\section*{Path of the meeting line below a mask edge}

\subsection*{1. Geometry and conventions}

A model germanium source region has been made amorphous beside a mask edge and regrows at 350 $^\circ$C. The crystal is taken as cubic, with wafer surface $(001)$ and mask edge along $[1\bar10]$. All quantities are uniform along the edge, so a cross-section suffices.

Axes in the cross-section:
\begin{itemize}
\item $x$ runs along $[110]$, parallel to the surface, from the mask edge into the source region;
\item $y$ runs along $[001]$, from the bottom of the amorphous region up to the surface;
\item the origin is the lower corner, vertically below the mask edge.
\end{itemize}

At $t=0$ the amorphous region is the rectangle $0<x<w$, $0<y\le d$. Crystal lies below it and on both sides. The bottom front has normal $+y$ and speed $v_b$; the left side front has normal $+x$ and speed $v_s$. Both speeds are positive and constant, and both fronts start together.

The two fronts meet in a line parallel to the mask edge. In the cross-section this line is a point, and its path is the curve sought. In the wafer the line sweeps out a surface. Let $\theta_p$ be the angle between the path and the wafer surface.

\textbf{Result.} Until another front or the wafer surface reaches it, the meeting point is at
\begin{equation}
(x,y)=(v_s t,\;v_b t),\qquad \tan\theta_p=\frac{v_b}{v_s}.
\label{result}
\end{equation}
The swept surface is therefore a plane. For $v_b/v_s=\sqrt2$ it is a $\{111\}$ plane, inclined at 54.7$^\circ$.

The point to prove is that the corner stays sharp. A front of intermediate orientation could otherwise appear there and separate the two original fronts. Each derivation settles this in its own way.

\subsection*{2. First derivation: growth by sets}

\textbf{Growth rule.} Let $K$ be a closed, bounded, convex set of velocities in the cross-section, symmetric under $x\to-x$ and under $y\to-y$. After a time $t$, a crystalline point $\mathbf r$ has crystallised the points $\mathbf r+t\mathbf k$, with $\mathbf k\in K$. Without outer boundaries, an initial crystal $C_0$ becomes
\begin{equation}
C_t=C_0\oplus tK=\{\mathbf r+t\mathbf k:\ \mathbf r\in C_0,\ \mathbf k\in K\}.
\label{minkowski}
\end{equation}
Convexity gives $sK\oplus tK=(s+t)K$. Stopping the clock and restarting it thus leaves the outcome unchanged.

\textbf{Speed of a flat front.} Take the half-plane $\mathbf r\cdot\mathbf n\le0$ with unit normal $\mathbf n$, and define
\begin{equation}
V(\mathbf n)=\max_{\mathbf k\in K}\mathbf k\cdot\mathbf n .
\label{support}
\end{equation}
Every point $\mathbf r+t\mathbf k$ satisfies $(\mathbf r+t\mathbf k)\cdot\mathbf n\le tV(\mathbf n)$. Conversely, let $\mathbf r'\cdot\mathbf n\le tV(\mathbf n)$ and let $\mathbf k^*$ attain the maximum. Then $\mathbf r'-t\mathbf k^*$ lies in the original half-plane, so $\mathbf r'$ has crystallised. The half-plane has become $\mathbf r\cdot\mathbf n\le tV(\mathbf n)$. Its front has stayed flat and moved at speed $V(\mathbf n)$. Hence $V(\hat{\mathbf x})=v_s$ and $V(\hat{\mathbf y})=v_b$.

\textbf{Two half-planes.} Near the left corner the initial crystal is a union,
\begin{equation}
C_0=\{x\le0\}\cup\{y\le0\}.
\end{equation}
A point of $C_t$ starts from a point in one half-plane or the other. The operation $\oplus$ therefore distributes over the union:
\begin{equation}
C_t=\{x\le v_s t\}\cup\{y\le v_b t\}.
\label{union}
\end{equation}
The amorphous remainder is $x>v_s t$ together with $y>v_b t$. Its corner is $(v_s t,v_b t)$, and no third front has appeared.

The same statement in arrival times is
\begin{equation}
T(x,y)=\min\left(\frac{x}{v_s},\frac{y}{v_b}\right).
\label{arrival}
\end{equation}
The two arrivals coincide where $x/v_s=y/v_b$, which is the path in \eqref{result}.

\textbf{Surface and opposite wall.} By mirror symmetry the right side front also has speed $v_s$. Adding the half-plane $x\ge w$ to the union leaves, within the source region,
\begin{equation}
v_s t<x<w-v_s t,\qquad v_b t<y\le d .
\label{rectangle}
\end{equation}
The wafer surface does not alter this. Some $\mathbf k\in K$ has $k_x=v_s$. Its mirror image $(v_s,-k_y)$ is in $K$, and so is their midpoint $(v_s,0)$. Likewise $(0,v_b)$ is in $K$, and symmetry with convexity puts the origin in $K$. Each point credited to a side front can then be reached along a horizontal segment, and each point credited to the bottom front along a vertical one. These segments stay inside the source region. Removing the space above the surface can add no crystal, and the segments show that it removes none from the region.

The left corner follows \eqref{result} up to the earlier of the times $d/v_b$ and $w/(2v_s)$.

\subsection*{3. Second derivation: balance of slope}

This route starts from a local speed law $V(\mathbf n)$ and uses no set $K$.

\textbf{Tilted axes.} The side front is vertical, so $y$ is not a single-valued height over $x$. Use instead
\begin{equation}
\xi=\frac{x-y}{\sqrt2},\qquad \eta=\frac{x+y}{\sqrt2},
\label{axes}
\end{equation}
and write the front as $\eta=h(\xi,t)$, with amorphous material at $\eta>h$. The initial corner is $h(\xi,0)=|\xi|$. Its left branch, of slope $-1$, is the side front. Its right branch, of slope $+1$, is the bottom front.

\textbf{Equation of motion.} Let $p=\partial h/\partial\xi$. A normal speed $V$ raises the height at the rate
\begin{equation}
\frac{\partial h}{\partial t}=G(p),\qquad G(p)=V(\mathbf n)\sqrt{1+p^2}.
\label{height}
\end{equation}
The two flat fronts give
\begin{equation}
G(-1)=\sqrt2\,v_s,\qquad G(1)=\sqrt2\,v_b .
\label{ends}
\end{equation}
Differentiating \eqref{height} with respect to $\xi$ gives a conservation law for the slope,
\begin{equation}
\frac{\partial p}{\partial t}=\frac{\partial G(p)}{\partial\xi}.
\label{conservation}
\end{equation}

\textbf{Speed of the kink.} Let one kink at $\xi_k(t)$ separate the slopes $-1$ and $+1$. Integrate \eqref{conservation} over a fixed window $-L<\xi<L$ that contains the kink. The integral of $p$ is $-(\xi_k+L)+(L-\xi_k)=-2\xi_k$, so
\begin{equation}
-2\dot\xi_k=G(1)-G(-1),\qquad
\dot\xi_k=\frac{v_s-v_b}{\sqrt2}.
\label{jump}
\end{equation}
The kink height $\eta_k=h(\xi_k,t)$, followed on the right branch, changes at the rate
\begin{equation}
\dot\eta_k=G(1)+\dot\xi_k=\frac{v_s+v_b}{\sqrt2}.
\label{kinkheight}
\end{equation}
The left branch gives $G(-1)-\dot\xi_k$, which has the same value. Returning to the original axes,
\begin{equation}
\dot x=\frac{\dot\eta_k+\dot\xi_k}{\sqrt2}=v_s,\qquad
\dot y=\frac{\dot\eta_k-\dot\xi_k}{\sqrt2}=v_b .
\end{equation}
Integration from the origin gives \eqref{result}.

\textbf{Why one kink remains.} Add a weak smoothing term with coefficient $\epsilon>0$:
\begin{equation}
\frac{\partial p}{\partial t}=\frac{\partial G(p)}{\partial\xi}+\epsilon\frac{\partial^2p}{\partial\xi^2}.
\label{smooth}
\end{equation}
Seek a profile $p(z)$ with $z=\xi-\dot\xi_k t$ that runs from $-1$ to $+1$. One integration, with the constant fixed by the end states, gives
\begin{equation}
\epsilon\frac{dp}{dz}=C(p)-G(p),\qquad
C(p)=\frac{v_s(1-p)+v_b(1+p)}{\sqrt2}.
\label{profile}
\end{equation}
Here $C$ is the chord of $G$ between the end slopes. For smooth $G$, the profile exists if $G<C$ for $-1<p<1$. Since $p$ depends on $z$ through $z/\epsilon$ alone, the profile shrinks to a sharp kink as $\epsilon\to0$.

Write the normal as $\mathbf n=(\cos\theta,\sin\theta)$ in the $x,y$ axes. Then
\begin{equation}
\cos\theta=\frac{1-p}{\sqrt{2(1+p^2)}},\qquad
\sin\theta=\frac{1+p}{\sqrt{2(1+p^2)}},
\end{equation}
and the condition becomes
\begin{equation}
V(\theta)<v_s\cos\theta+v_b\sin\theta,\qquad 0<\theta<\frac{\pi}{2}.
\label{admissible}
\end{equation}
The right-hand side is the speed of the corner projected on $\mathbf n$. Each intermediate front must be slower than this projection.

\subsection*{4. The $\{111\}$ case}

The corner velocity has component $v_s$ along the unit vector $[110]/\sqrt2$ and $v_b$ along $[001]$. With $v_b=\sqrt2\,v_s$,
\begin{equation}
\frac{v_s}{\sqrt2}[110]+\sqrt2\,v_s[001]
=\frac{v_s}{\sqrt2}[112].
\end{equation}
The swept plane contains $[112]$ and the edge direction $[1\bar10]$. Both are perpendicular to $[11\bar1]$, so the plane is $(11\bar1)$. Its angle to $(001)$ satisfies
\begin{equation}
\cos\theta_p=\frac{1}{\sqrt3},\qquad
\tan\theta_p=\sqrt2,\qquad \theta_p=54.7^\circ .
\end{equation}
The edge direction matters for the name of the plane. For an edge along $[100]$ the same speed ratio gives the same angle, but the swept plane contains $[100]$. A $\{111\}$ normal has a nonzero component along $[100]$, so that plane is not a $\{111\}$ plane.

\subsection*{5. Numbers for the model source region}

Take a depth $d=40$ nm and a width $w=100$ nm. The bottom speed is assumed to be 0.2 nm/s at 350 $^\circ$C, and the side speed is set by an assumed ratio $v_b/v_s$. The path meets the surface at a distance $d\,v_s/v_b$ from the mask edge.

\begin{center}
\begin{tabular}{cccc}
$v_b/v_s$ & $v_s$ (nm/s) & $\theta_p$ (degrees) & distance from edge (nm)\\
\hline
$1$ & 0.2 & 45.0 & 40\\
$\sqrt2$ & 0.141 & 54.7 & 28.3\\
$2$ & 0.100 & 63.4 & 20
\end{tabular}
\end{center}

In all three cases $2d\,v_s/v_b<w$, so the bottom front reaches the surface before the side fronts meet. This takes 200 s. For the ratio $\sqrt2$, the last amorphous strip at the surface is 43.4 nm wide, and the path from corner to surface is 49.0 nm long.

With $r=v_b/v_s$, differentiation gives $d\theta_p/dr=1/(1+r^2)$. To first order, a rise of 1 per cent in $r$ from $\sqrt2$ steepens the path by 0.27$^\circ$.

\subsection*{6. What each route assumes}

\textbf{Both routes.} The initial corner is sharp and right-angled, the fronts start together, and $v_b/v_s$ is constant. Constancy of the separate speeds can be relaxed. Let all front speeds carry a common positive factor $f(t)$, and in the second route let $\epsilon$ carry it too. Then $\tau=\int_0^t f(t')\,dt'$ replaces $t$, and the path is unchanged.

\textbf{First route.} The speed law must come from a convex, mirror-symmetric set $K$ through \eqref{support}. No smoothness of $V$ and no smoothing term are needed. Since $(v_s,0)$ and $(0,v_b)$ belong to $K$, for $0\le\theta\le\pi/2$ the law obeys
\begin{equation}
\max(v_s\cos\theta,\;v_b\sin\theta)\le V(\theta)\le v_s\cos\theta+v_b\sin\theta .
\label{bracket}
\end{equation}
The upper bound follows from \eqref{support}, because $k_x\le v_s$ and $k_y\le v_b$ throughout $K$.

\textbf{Second route.} The law $V$ must be smooth between the two normals and satisfy \eqref{admissible}. The fronts next to the corner must stay flat, and the sharp kink is selected as the limit of weak smoothing. No lower bound on $V$ is needed.

\textbf{A law for the second route alone.} Take $v_b=\sqrt2\,v_s$ and
\begin{equation}
V(\theta)=\sqrt{v_s^2\cos^2\theta+v_b^2\sin^2\theta}\,
\left(1-\frac{27a}{4}\cos^4\theta\sin^2\theta\right),
\label{model}
\end{equation}
with an assumed slowing parameter $a=0.7$. The square root is below the bound in \eqref{admissible}, because
\begin{equation}
(v_s\cos\theta+v_b\sin\theta)^2-(v_s^2\cos^2\theta+v_b^2\sin^2\theta)
=2v_sv_b\sin\theta\cos\theta>0 .
\end{equation}
The bracket in \eqref{model} lies between $1-a$ and 1, so \eqref{admissible} holds. It equals $1-a$ at $\cos^2\theta=2/3$, which is the normal $[111]$. There $V=0.0490$ nm/s, whereas \eqref{bracket} requires at least 0.115 nm/s. The second route covers this slow $(111)$ front; the first does not.

$\theta$ runs from the normal of the side front to that of the bottom front in the plot, which shows the law \eqref{model} and the two bounds in \eqref{bracket} for $v_b=\sqrt2\,v_s=0.2$ nm/s and $a=0.7$. Between the end normals the law stays below the upper bound, as the second route requires. Over a range of normals that includes $[111]$ it falls below the lower bound, which only the first route imposes.

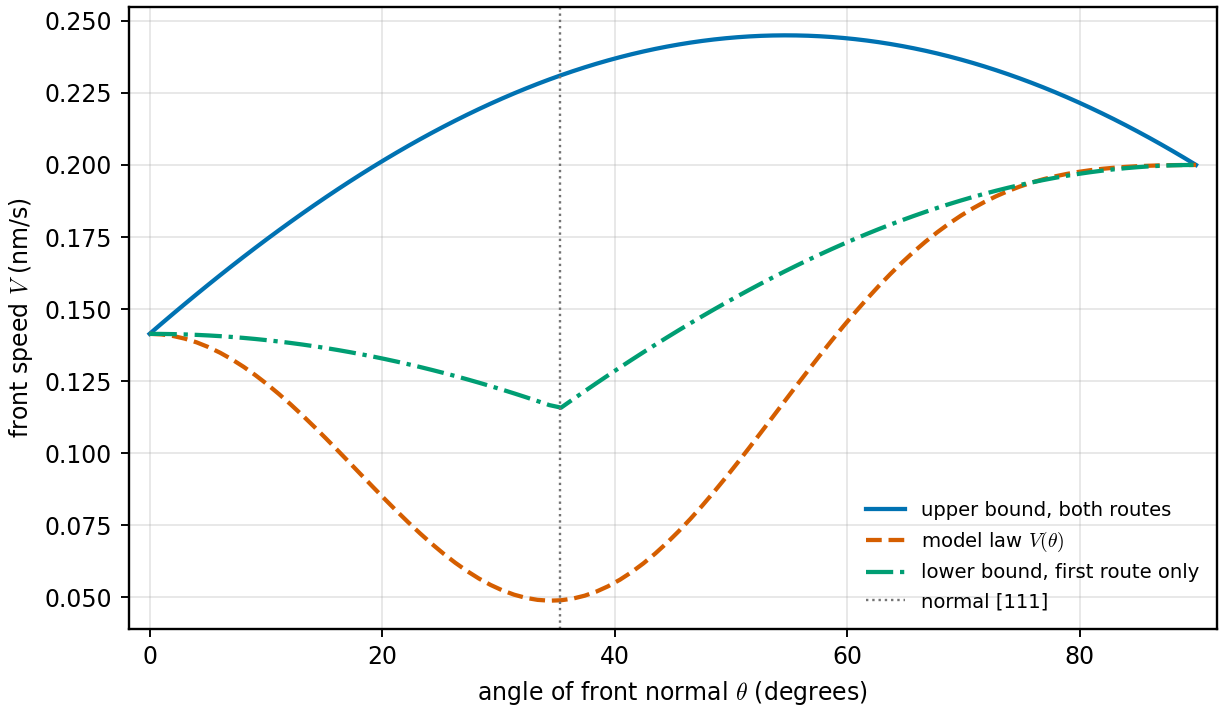

\textbf{A law for the first route alone.} Let $K$ be the rectangle $|k_x|\le v_s$, $|k_y|\le v_b$. Then $V(\theta)=v_s\cos\theta+v_b\sin\theta$ for $0\le\theta\le\pi/2$. The first route applies. In the second, $G=C$, so \eqref{profile} gives $dp/dz=0$ and no profile joins the two slopes. Neither set of premises contains the other, and under either set the path obeys $\tan\theta_p=v_b/v_s$.